# Why do a glide plane and time reversal force hourglass bands and a filling of 4n?

I am modelling a two-dimensional semiconductor channel with spin–orbit coupling. The layer is buckled, so reflection in its own plane becomes a symmetry when it is combined with a shift by half a lattice vector. There is no magnetism. In my four-band model the two Kramers pairs at the zone centre trade partners on the way to the zone edge, two of the bands cross, and I cannot open a gap at two electrons per cell without spoiling the glide.

Is this forced by symmetry? I would like to see two independent arguments, and to know what each one needs.

## Answer

It is forced. The first derivation below follows the eigenvalues of the glide through momentum space. The second counts states on a ring in real space and never diagonalises the glide.

### Conventions and statement

Take independent spin-1/2 electrons in a crystal with a primitive rectangular lattice (primitive orthorhombic in three dimensions) and lattice constant $a$ along $x$. The Hamiltonian $H$ commutes with the lattice translations, with the glide $G$ and with time reversal $\Theta$:

$$(G\psi)(x,y,z)=-i\sigma_z\,\psi(x-a/2,\,y,\,-z),\qquad \Theta=-i\sigma_yK .$$

Here $\sigma_{x,y,z}$ are the Pauli matrices of spin and $K$ is complex conjugation. The reflection is an inversion, which leaves spin alone, times a rotation by $\pi$ about $z$, which gives the factor $e^{-i\pi\sigma_z/2}=-i\sigma_z$. Time reversal changes the sign of both $i$ and $\sigma_z$, so it commutes with this factor. With the translation $(T_a\psi)(x,y,z)=\psi(x-a,y,z)$,

$$G^2=-T_a,\qquad \Theta^2=-1,\qquad G\Theta=\Theta G. \tag{1}$$

On a Bloch state with wave number $k$ along $x$, $T_a=e^{-ika}$. Consider the line $-\pi/a\le k\le\pi/a$ on which the other components of the wave vector vanish. The glide maps each point of this line to itself. Time reversal maps $k$ to $-k$, so the spectrum is even in $k$, and the points $k=0$ and $k=\pi/a$ are mapped to themselves up to a reciprocal lattice vector.

Both routes use **Kramers' theorem**: if $\Theta$ is antiunitary and $\Theta^2=-1$, then $\Theta\psi$ is orthogonal to $\psi$, and every finite-dimensional subspace invariant under $\Theta$ has even dimension.

Bands are counted with spin included. Call a set of bands *isolated* if none of them touches a band outside the set anywhere on the line. The claims are:

1. The number $m$ of bands in an isolated set is a multiple of four.
2. Let an isolated set of four bands form two distinct Kramers pairs at each end, with energies $A<B$ at $k=0$ and $C<D$ at $k=\pi/a$. Then the bands run $A\to C$, $A\to D$, $B\to C$ and $B\to D$, and the bands $A\to D$ and $B\to C$ cross at some $0<k<\pi/a$. This is the hourglass, and the crossing is its neck.
3. A band insulator has $4n$ electrons per primitive cell, with $n$ an integer.

The filled bands of a band insulator form an isolated set, and each holds one electron per primitive cell. Claim 3 therefore follows from claim 1, and each route has to establish claims 1 and 2.

### Route 1: glide eigenvalues along the line

**Two sectors.** At wave number $k$, equation (1) gives $G^2=-e^{-ika}$. The eigenvalues of $G$ are thus

$$g_s(k)=s\,i\,e^{-ika/2},\qquad s=\pm1 . \tag{2}$$

On $0\le k\le\pi/a$ these are two continuous functions that never coincide. The projectors on the two eigenspaces,

$$Q_s(k)=\frac12\left[1+\frac{G}{g_s(k)}\right],$$

are continuous in $k$ and commute with the Bloch Hamiltonian $H(k)$. The states split into two sectors, labelled by $s$, which $H(k)$ does not mix.

**Kramers partners.** Let $G\psi=g\psi$ at $k=0$ or at $k=\pi/a$. Since $\Theta$ is antilinear and commutes with $G$,

$$G(\Theta\psi)=\Theta(g\psi)=g^*\,\Theta\psi .$$

The partner has the same energy and the conjugate eigenvalue. At $k=0$ equation (2) gives $g_s=si$, and conjugation reverses $s$. At $k=\pi/a$ it gives $g_s=si(-i)=s$, which is real, and conjugation preserves $s$.

| Point | $g_+$ | $g_-$ | Eigenvalues in a Kramers pair | Sectors of the partners |
|---|---|---|---|---|
| $k=0$ | $i$ | $-i$ | $(i,-i)$ | opposite |
| $k=\pi/a$ | $1$ | $-1$ | $(1,1)$ or $(-1,-1)$ | equal |

**Counting.** Let $P(k)$ project on an isolated set of $m$ bands. It is continuous in $k$, because $H(k)$ is continuous and the set touches no other band. It also commutes with $G$. The number of its states in sector $s$,

$$N_s=\operatorname{tr}\,[P(k)Q_s(k)],$$

is a continuous function with integer values, so it is the same at every $k$.

At $k=0$, time reversal maps one sector one-to-one onto the other, so $N_+=N_-$. At $k=\pi/a$, it maps each sector onto itself, so Kramers' theorem makes $N_+$ and $N_-$ even. Together these give

$$m=N_++N_-=2N_+\in4\mathbb Z ,$$

which is claim 1.

**The hourglass.** For $m=4$ each sector holds two bands. Order them within the sector as $\varepsilon_1^s(k)\le\varepsilon_2^s(k)$. These functions are continuous.

At $k=0$ each Kramers pair contains one state of each sector, so $\varepsilon_1^s(0)=A$ and $\varepsilon_2^s(0)=B$ for both signs of $s$. At $k=\pi/a$ each pair lies within one sector and uses up both of its states. Call the sector of the lower pair $s_0$. Then both bands of sector $s_0$ end at $C$, and both bands of sector $-s_0$ end at $D$.

Sector $s_0$ therefore supplies $A\to C$ and $B\to C$, and sector $-s_0$ supplies $A\to D$ and $B\to D$. States that are partners at one end have different partners at the other. The difference

$$f(k)=\varepsilon_2^{s_0}(k)-\varepsilon_1^{-s_0}(k)$$

has $f(0)=B-A>0$ and $f(\pi/a)=C-D<0$. By the intermediate value theorem it vanishes in between, which is claim 2.

The two crossing states $\psi_+$ and $\psi_-$ belong to opposite sectors. For any perturbation $V$ that commutes with the unitary operator $G$,

$$\langle\psi_+|V|\psi_-\rangle=\langle G\psi_+|V|G\psi_-\rangle=g_+^*g_-\langle\psi_+|V|\psi_-\rangle=-\langle\psi_+|V|\psi_-\rangle .$$

The matrix element that would turn the crossing into an avoided crossing is therefore zero.

### Route 2: a ring with an odd number of half cells

**Basis.** Describe the crystal by finitely many orthonormal localised orbitals per cell, with hopping of finite range. Let the orbitals come in Kramers pairs on each site, and let the glide map the span of the orbitals on one site to that on its image site. Summing over the transverse directions with zero wave vector leaves a chain along $x$.

Let $|0,\alpha\rangle$ be the spin orbitals with centres in $0\le x<a/2$, and define those of the other half cells by

$$|j,\alpha\rangle=G^j|0,\alpha\rangle,\qquad j\in\mathbb Z .$$

In this basis $G$ is the shift $j\to j+1$. Because $\Theta$ commutes with $G$, it acts in the same way inside every half cell.

**Lemma.** *Let $P(k)$ be a smooth family of orthogonal projectors of rank $m$, periodic in $k$ with period $2\pi/a$. If the corresponding operator $P$ on the chain commutes with $G$ and $\Theta$, then $m$ is a multiple of four.*

The proof has three steps.

*Weight per half cell.* Since $P$ commutes with the shift, its matrix consists of blocks that depend on the separation of the half cells:

$$\langle j,\alpha|P|j',\beta\rangle=(p_{j-j'})_{\alpha\beta}.$$

A primitive cell contains two half cells, so

$$2\operatorname{tr}p_0=\frac{a}{2\pi}\int_{-\pi/a}^{\pi/a}\operatorname{tr}P(k)\,dk=m . \tag{3}$$

Up to signs, the $p_r$ are sub-blocks of the Fourier coefficients of $P(k)$. Integrate these coefficients by parts twice. Periodicity removes the boundary terms, so the blocks fall off at least as fast as $1/r^2$. In particular there is a constant $\kappa$ with

$$|\operatorname{tr}p_r|\le\frac{\kappa}{r^2}\qquad(r\ne0). \tag{4}$$

*Closing the ring.* Choose an odd number $M$ and consider the wave functions that obey

$$G^M\psi=\psi .$$

They are the sequences of period $M$ in $j$. They live on a ring of circumference $Ma/2$, a half-integer number of cells, whose ends are joined through the reflection. If $\psi$ obeys this condition, then so does $\Theta\psi$, by (1). The ring thus has a time reversal with $\Theta^2=-1$.

The blocks $p_r$ are absolutely summable, so $P$ acts on periodic sequences. It does so through the finite matrix

$$(P_M)_{jj'}=\sum_{\ell=-\infty}^{\infty}p_{j-j'+\ell M},\qquad j,j'=0,\dots,M-1 .$$

This matrix inherits from $P$ the properties $P_M^2=P_M$ and $P_M\Theta=\Theta P_M$. Its range is invariant under $\Theta$, so by Kramers' theorem its rank $\operatorname{tr}P_M$ is **even**.

*Counting the states.* Take the trace and separate the term $\ell=0$, using (3):

$$\operatorname{tr}P_M=\frac{Mm}{2}+M\sum_{\ell\ne0}\operatorname{tr}p_{\ell M}.$$

With (4) and $\sum_{\ell\ne0}\ell^{-2}=\pi^2/3$,

$$\left|\operatorname{tr}P_M-\frac{Mm}{2}\right|\le\frac{\pi^2\kappa}{3M}.$$

The left side is a multiple of $1/2$, and the right side is smaller than $1/2$ for large enough $M$. For such an $M$ the left side vanishes:

$$\operatorname{tr}P_M=\frac{Mm}{2}. \tag{5}$$

This number is even, so four divides $Mm$. Since $M$ is odd, four divides $m$, and the lemma is proved.

**Isolated sets.** With hopping of finite range, $H(k)$ is analytic in $k$, and it is periodic when the Bloch phases are attached to whole cells. The projector on an isolated set is locally a contour integral of the resolvent of $H(k)$, so it is smooth and periodic. It commutes with $G$ and $\Theta$ because $H$ does. The lemma then gives claim 1.

**The hourglass.** By Rellich's theorem, a Hermitian matrix that depends analytically on one real parameter has eigenvalues and orthonormal eigenvectors that can be chosen analytic, even through degeneracies. Follow in this way the two bands that meet at $A$, and let $P_A(k)$ be the rank-two projector on them.

Near $k=0$ these two bands are separated from all others. There $P_A(k)$ is a spectral projector, so it commutes with $G$ and obeys $\Theta P_A(k)\Theta^{-1}=P_A(-k)$. Both relations are analytic in $k$ and therefore hold on the whole line.

Suppose that both bands arrived at the same Kramers pair at $k=\pi/a$. Near that point $P_A(k)$ would be the spectral projector of this pair, and by time reversal the same would hold near $k=-\pi/a$. The two ends would join smoothly, and $P_A$ would satisfy the conditions of the lemma with $m=2$. That is a contradiction.

Hence one band from $A$ ends at $C$ and the other at $D$. The two bands from $B$ take the remaining states, one at $C$ and one at $D$. The band $A\to D$ starts below the band $B\to C$ and ends above it, so the two cross in between. This is claim 2.

### A model that shows both routes

Take a model channel with one orbital per site, the sites lying at $x=ja/2$ alternately above and below the plane. Let the hopping from site $j$ to site $j+1$ be $t+i\lambda\sigma_z$, with $t,\lambda>0$. Let $\tau_{x,y,z}$ be Pauli matrices for the two sublattices. With the Bloch phases now taken at the site positions,

$$H(k)=2t\cos\frac{ka}{2}\,\tau_x+2\lambda\sin\frac{ka}{2}\,\tau_x\sigma_z,\qquad G(k)=-ie^{-ika/2}\,\tau_x\sigma_z .$$

Comparison with (2) shows that sector $s$ has $\tau_x\sigma_z=-s$. At $k=0$, time reversal flips $\sigma_z$ and hence $s$. At $k=\pi/a$, the return from $-k$ to $k$ adds a factor $\tau_z$ in this basis. That factor flips $\tau_x$ as well, so $s$ is preserved, as in the table.

With $\eta=\pm1$ the eigenvalue of $\tau_x$, the bands are

$$E_{\eta s}(k)=2\eta t\cos\frac{ka}{2}-2s\lambda\sin\frac{ka}{2}.$$

The end levels are $A=-2t$, $B=2t$, $C=-2\lambda$ and $D=2\lambda$. The band $E_{++}$ runs from $B$ to $C$, and $E_{--}$ runs from $A$ to $D$. They cross at zero energy, at

$$k_*=\frac{2}{a}\arctan\frac{t}{\lambda}.$$

For the assumed values $t$ = 0.3 eV and $\lambda$ = 0.1 eV, the model has its neck at $k_*a/\pi$ = 0.795.

The plot below shows the four bands $E_{\eta s}(k)$ for these values of $t$ and $\lambda$, from the zone centre to the zone edge. Each Kramers pair at $k=0$, at $\pm$0.60 eV, joins bands of opposite $s$, whereas each pair at $k=\pi/a$, at $\pm$0.20 eV, joins bands of equal $s$. In trading partners, $E_{++}$ and $E_{--}$ cross at the neck, so no gap separates the lower two bands from the upper two.

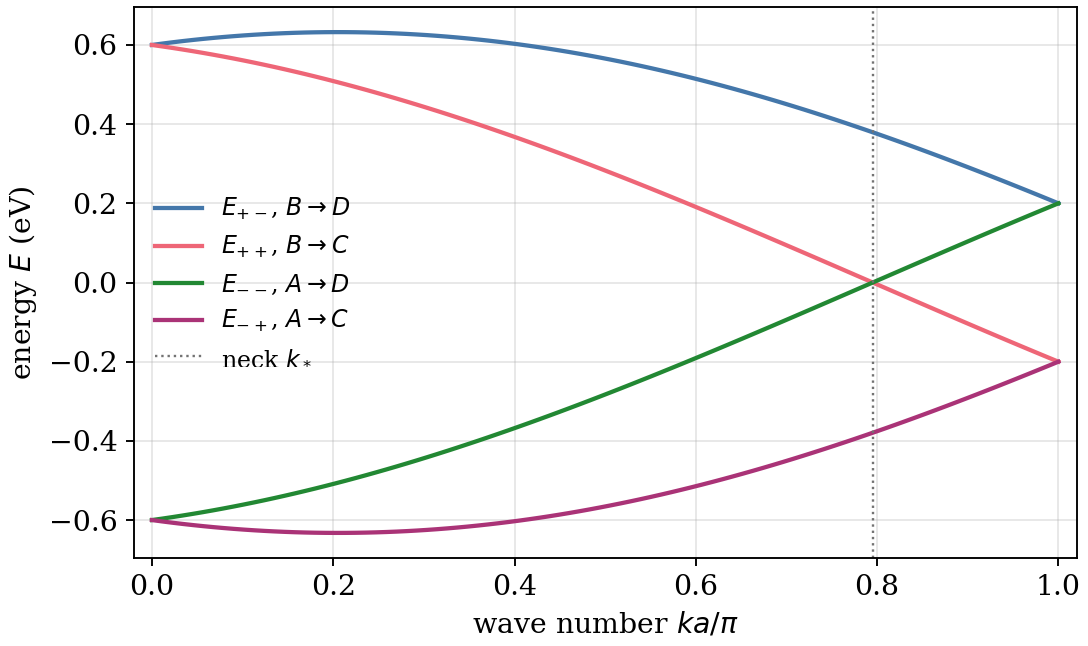

In the basis of route 2, the hopping becomes $i\sigma_z(t+i\lambda\sigma_z)=-\lambda+it\sigma_z$. The ring of $M$ half cells then has the levels

$$-2\lambda\cos\theta\pm2t\sin\theta,\qquad \theta=\frac{2\pi l}{M},\quad l=0,\dots,M-1 .$$

For $M=5$ these are -0.632, -0.200, -0.191, 0.509 and 0.514 eV, each occurring twice. Two electrons per cell would put five electrons on this ring and leave the third Kramers pair half filled.

### What each route assumes

**Both routes** assume independent electrons, lattice periodicity, the algebra (1) and a set of bands that is isolated along the line. They give $4n$ as a necessary condition for a band insulator, and neither asserts that a gap is present at that filling. The model shows what happens when a premise is removed.

- *Without the glide.* A staggered potential $\Delta\tau_z$ with $\Delta>0$ preserves time reversal and anticommutes with $G(k)$. It also anticommutes with $H(k)$, so the energies become $\pm\sqrt{E_{\eta s}^2+\Delta^2}$. The two lower bands are then isolated, with a smallest gap of $2\Delta$ at $k_*$. For an assumed $\Delta$ = 0.02 eV this gap is 40 meV.
- *Without time reversal.* A term $b\sigma_z$ preserves the glide. The energies become $\sigma b\pm2[t\cos(ka/2)+\sigma\lambda\sin(ka/2)]$, where $\sigma=\pm1$ is the eigenvalue of $\sigma_z$. The bracket is at most $\sqrt{t^2+\lambda^2}$ in magnitude, so for $b>2\sqrt{t^2+\lambda^2}$ the bands split into two isolated sets of two.
- *Without distinct end levels.* As $\lambda\to0$, the levels $C$ and $D$ merge and $k_*\to\pi/a$. The neck becomes a fourfold degeneracy at the zone edge. Claims 1 and 3 still hold, but a crossing inside the interval needs the premise of claim 2.

**Route 1** adds continuity of $H(k)$ along a path on which the glide leaves every wave vector fixed. It needs no localised basis and no analyticity. It applies time reversal at two separate momenta and links them through the labels $s$, so it also shows that the crossing states have opposite glide eigenvalues. The relation $G^2=-e^{-ik_xa}$ holds throughout the plane $k_z=0$. The same steps therefore give a crossing on every path in that plane from $(0,0)$ to $(\pi/a,0)$ along which the four bands stay isolated.

**Route 2** adds a finite basis of localised orbitals and hopping of finite range. It uses these for the decay (4), which fixes the count (5), and for the analytic continuation of bands through a crossing. It needs neither the eigenvalues (2) nor the table of partners, and it assigns no glide labels to the crossing states. Its factor of four is the product of two factors of two: the glide divides the $m$ states of a cell equally between two half cells, and Kramers' theorem makes the number of states on an odd number of half cells even.